# Critical chip length for tombstoning: comments in the margin

A rectangular chip of length $L$, height $H$ and uniform density $\rho$ lies level, with molten solder at one end only. The outer solder surface is planar and reaches the top edge of the wetted end face. The unwetted end starts to lift if

$$L<L_c=\sqrt{\frac{2\gamma}{\rho g}\left(\sin\alpha-\frac{b}{H}\cos\beta\right)},\qquad H\sin\alpha>b\cos\beta .$$

Here $\gamma$ is the surface tension of the solder, $g$ the gravitational acceleration and $b\le L$ the wetted length of the underside. The acute angles $\alpha$ and $\beta$ are measured from the vertical to the outer and the inner solder surface.

## Comments on the picture

**1. "One end is wetted": where everything sits.** Take a cross-section that is the same at every position along the chip's width, and count forces and energies per unit width. The origin is the lower edge of the wetted end, $x$ runs along the underside towards the unwetted end, and $z$ points up. The pad surface lies at $z=-s$. Its outer edge is at $x=-d$ and its inner edge at $x=p$, with $p>b$. The four lines where solder surfaces end are then

| Surface | End on the chip | End on the pad |
|---|---|---|
| outer | $(0,H)$ | $(-d,-s)$ |
| inner | $(b,0)$ | $(p,-s)$ |

For planar surfaces the angles follow from these positions:

$$\sin\alpha=\frac{d}{\sqrt{d^2+(H+s)^2}},\qquad \cos\beta=\frac{s}{\sqrt{(p-b)^2+s^2}} .$$

So $\alpha$ itself depends on $H$, and the height acts on $L_c$ through $\alpha$ as well as through $b/H$.

**2. "It lifts": about which line?** The chip rests on two line supports of height $s$, one under each lower edge. The support at the origin acts as a hinge: the edge may turn on it but does not slide. It takes up no volume and lets solder pass. The support at $x=L$ can push the chip up but cannot hold it down. A tilt $\theta\ge0$ raises the unwetted end, and a negative tilt is blocked by the far support.

**3. "A planar fillet": what about the inner surface?** It must be planar too. Let the solder be at rest, connected and weightless in the model. Its pressure is then uniform. By the Young–Laplace law the excess over the surrounding gas is $\gamma$ times the curvature of the surface, which is zero at the outer surface. The same zero excess holds at the inner surface, so its curvature vanishes as well.

This fixes the amount of solder. The area of the cross-section enclosed by two planar surfaces is

$$A(0)=\tfrac12\left[s(d+p)+bs+Hd\right].$$

## First derivation: moments on the chip

**4. "The solder pulls": which forces cross the cut?** Cut the chip free together with a vanishingly thin layer of the solder that touches it. The cut crosses the free solder surface at two lines. At each line the remaining surface pulls with force $\gamma$ per unit width, along the surface and away from the chip:

$$\mathbf F_{\rm out}=\gamma(-\sin\alpha,-\cos\alpha),\qquad \mathbf F_{\rm in}=\gamma(\sin\beta,-\cos\beta).$$

The energies of the solid–liquid interfaces do not enter, because those interfaces lie inside the piece that was cut free.

**5. "No pressure term": why not?** Suppose the solder had an excess pressure $q$. On the end face it would push towards $+x$ at heights from 0 to $H$, which turns the far end down. On the underside it would push up at distances from 0 to $b$, which turns the far end up. The net lifting moment would be

$$M_q=q\int_0^b x\,dx-q\int_0^H z\,dz=\frac{q\,(b^2-H^2)}{2}.$$

Comment 3 gives $q=0$, hence $M_q=0$. The gas pressure then acts equally on the whole closed outline of the chip and gives neither a force nor a moment.

**6. "Taking moments": with which sign?** A force $(F_x,F_z)$ at $(x,z)$ has the lifting moment $M=xF_z-zF_x$ about the hinge. The contributions are:

- Outer surface, at $(0,H)$: $M_{\rm out}=\gamma H\sin\alpha$. The vertical part of the pull passes through the hinge and has no lever arm.
- Inner surface, at $(b,0)$: $M_{\rm in}=-\gamma b\cos\beta$. Here the horizontal part has no lever arm.
- Weight $\rho gHL$, at $(L/2,H/2)$: $M_g=-\rho gHL^2/2$.
- Far support, pushing up with force $N$ at $(L,0)$: $M_N=NL$.
- Hinge: no moment, since its force acts at the origin.

**7. "Hence the criterion": the missing lines.** If the chip stays level, the moments add to zero:

$$NL=\frac{\rho gHL^2}{2}-\gamma H\sin\alpha+\gamma b\cos\beta .$$

The far support can supply this if $N\ge0$. The chip therefore lifts if the required $N$ is negative:

$$\frac{\rho gHL^2}{2}<\gamma\left(H\sin\alpha-b\cos\beta\right).$$

Division by the positive quantity $\rho gH/2$ gives

$$L^2<\frac{2\gamma}{\rho g}\left(\sin\alpha-\frac bH\cos\beta\right).$$

If the right-hand side is positive, its root is $L_c$. If $b\cos\beta\ge H\sin\alpha$, no positive $L$ satisfies the inequality, and the chip does not lift at any length.

**8. "The hinge holds": what must it supply?** At $L=L_c$ the far support carries no load. Vertical balance then requires the hinge to push up with

$$R_z=\rho gHL_c+\gamma(\cos\alpha+\cos\beta)>0,$$

so the wetted edge stays pressed on its support. Horizontal balance requires $R_x=\gamma(\sin\alpha-\sin\beta)$. If dry friction alone supplies $R_x$, its coefficient must be at least $|R_x|/R_z$.

## Second derivation: energy at fixed solder volume

**9. "The energy falls": which energy?** Let the four lines of comment 1 stay pinned to their places on the chip and on the pad while the chip tilts. The wetted solid areas then do not change, and their energies are constants. With planar solder surfaces of lengths $\ell_o$ and $\ell_i$, the variable energy per unit width is

$$E_0(\theta)=\gamma\left[\ell_o(\theta)+\ell_i(\theta)\right]+\rho gHL\left(\frac L2\sin\theta+\frac H2\cos\theta\right).$$

The last bracket is the height of the chip's centre of mass above the hinge.

**10. "The surfaces change length": by how much?** The tilt carries the top edge to $(-H\sin\theta,\,H\cos\theta)$ and the underside line to $(b\cos\theta,\,b\sin\theta)$. Hence

$$\ell_o^2=(d-H\sin\theta)^2+(H\cos\theta+s)^2,$$

$$\ell_i^2=(p-b\cos\theta)^2+(s+b\sin\theta)^2 .$$

Differentiate each equation, divide by twice the length and set $\theta=0$:

$$\ell_o'(0)=-\frac{Hd}{\sqrt{d^2+(H+s)^2}}=-H\sin\alpha,$$

$$\ell_i'(0)=\frac{bs}{\sqrt{(p-b)^2+s^2}}=b\cos\beta .$$

The outer surface shortens as the chip lifts, and the inner one is stretched.

**11. "At constant volume": does planarity survive?** It does not, and this is the gap in the energy argument. Two planar surfaces would enclose the area

$$A(\theta)=\tfrac12\left[s(d+p)+b(p\sin\theta+s\cos\theta)+H(d\cos\theta+s\sin\theta)\right],$$

with the slope $A'(0)=(pb+sH)/2>0$. The solder has the fixed area $A(0)$. For a small positive tilt its surfaces must therefore bend inwards and remove $\Delta=A(\theta)-A(0)$, which is of first order in $\theta$.

Let the outer surface do all of this as a shallow parabola. With $u$ measured along the straight line between its ends, the inward deflection is

$$y(u)=\frac{6\Delta}{\ell_o^3}\,u(\ell_o-u),\qquad \int_0^{\ell_o}y\,du=\Delta .$$

Since $\sqrt{1+y'^2}\le1+y'^2/2$, the extra length is at most

$$\frac12\int_0^{\ell_o}y'^2\,du=\frac{6\Delta^2}{\ell_o^3}.$$

**12. "So the constraint drops out": the squeeze.** Let $E(\theta)$ be the lowest energy at the fixed solder area. It cannot lie below $E_0(\theta)$, because a straight line is the shortest connection between two pinned ends. It cannot lie above the energy of the parabolic shape. Therefore

$$E_0(\theta)\le E(\theta)\le E_0(\theta)+\frac{6\gamma\Delta^2}{\ell_o^3}.$$

The two bounds agree at $\theta=0$ and differ by a term of second order in $\theta$. Thus $E$ and $E_0$ have the same slope at $\theta=0$, taken towards positive tilt:

$$E'(0)=\frac{\rho gHL^2}{2}-\gamma H\sin\alpha+\gamma b\cos\beta .$$

**13. "Hence the criterion" again.** If $E'(0)<0$, a small lift lowers the energy with no barrier to cross, and the level position is not a minimum. If $E'(0)>0$, every sufficiently small lift costs energy and the chip stays down. The condition $E'(0)<0$ reads

$$\rho gHL^2<2\gamma\left(H\sin\alpha-b\cos\beta\right),$$

and division by $\rho gH$ followed by the square root gives $L<L_c$. At $L=L_c$ the slope is zero, and the first derivative does not decide.

## What each route assumes

**14. Shared premises.** Both routes take a rigid, uniform, rectangular chip and a cross-section that does not vary along the width. They take a non-sliding hinge at the wetted lower edge, a far support without adhesion, a uniform $\gamma$, weightless connected solder and planar surfaces in the level position. Both decide whether lifting begins. Neither calculation follows the chip to a large tilt.

**15. The moment route.** It needs the places and directions of the solder surfaces in the level position, and mechanical equilibrium of the solder there. The Young–Laplace law removes the pressure moment. How the contact lines or the solder volume would behave during a tilt is not used.

**16. The energy route.** It needs to know what happens during a small tilt: the contact lines stay pinned, the solder keeps its volume, and its shape relaxes to the lowest energy at constant temperature. It uses neither a pressure nor a force on a contact line. The initial planarity enters through the equality of the two bounds at $\theta=0$.

## A worked case

**17. "Put in numbers": a model inductor.** Model a ferrite inductor on Sn-Ag-Cu solder as a uniform block with $L=$ 1.6 mm and $H=$ 0.8 mm. The density $\rho=$ 5000 kg/m³ and the surface tension $\gamma=$ 0.5 N/m are assumed, so the results belong to the model. Take $g=$ 9.81 m/s² and the prescribed geometry $d=$ 0.4 mm, $s=$ 0.05 mm, $b=$ 0.3 mm and $p=$ 0.35 mm.

Comment 1 gives $\alpha=$ 25.2° and $\beta=$ 45°. The solder cross-section that makes both surfaces planar is 0.186 mm². The critical length is

$$L_c=1.81\ \text{mm}.$$

A second model chip differs in its length alone. The force $N$ that the far support would have to supply, per unit width, separates the two cases:

| Chip length (mm) | Required $N$ (N/m) | Outcome |
|---|---|---|
| 1.6 | −0.00877 | lifts |
| 2.0 | 0.00711 | stays level |

**18. "The inner term": does it matter here?** Without the term in $b$ the formula would give 2.95 mm, and the longer chip would wrongly be expected to lift. With $\alpha$ and $\beta$ held at their values, lifting is excluded at every length once $b$ reaches $H\sin\alpha/\cos\beta=$ 0.482 mm. The hinge condition of comment 8 requires a friction coefficient of at least 0.160 at $L=L_c$.

How does the critical length change as solder wets more of the underside? The curve shows $L_c$ against $b$ for $H=$ 0.8 mm, with $\alpha=$ 25.2°, $\beta=$ 45°, $\rho=$ 5000 kg/m³ and $\gamma=$ 0.5 N/m held fixed, and the points are the two model chips. $L_c$ falls ever more steeply as $b$ grows, and at $b=$ 0.3 mm it passes between the shorter chip, which lifts, and the longer one, which stays level.

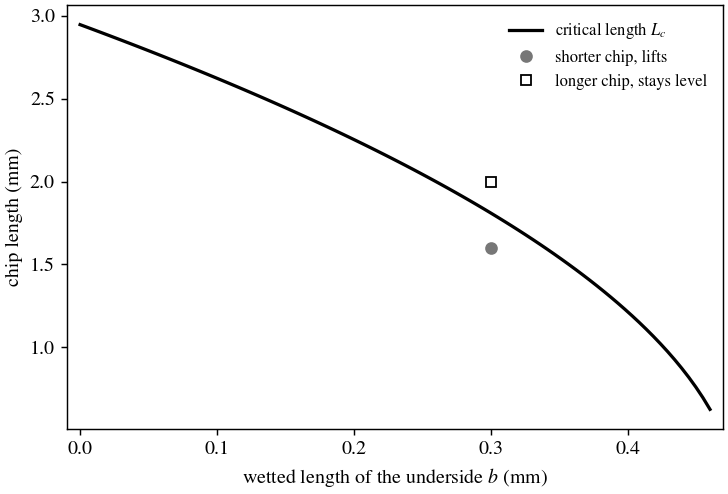

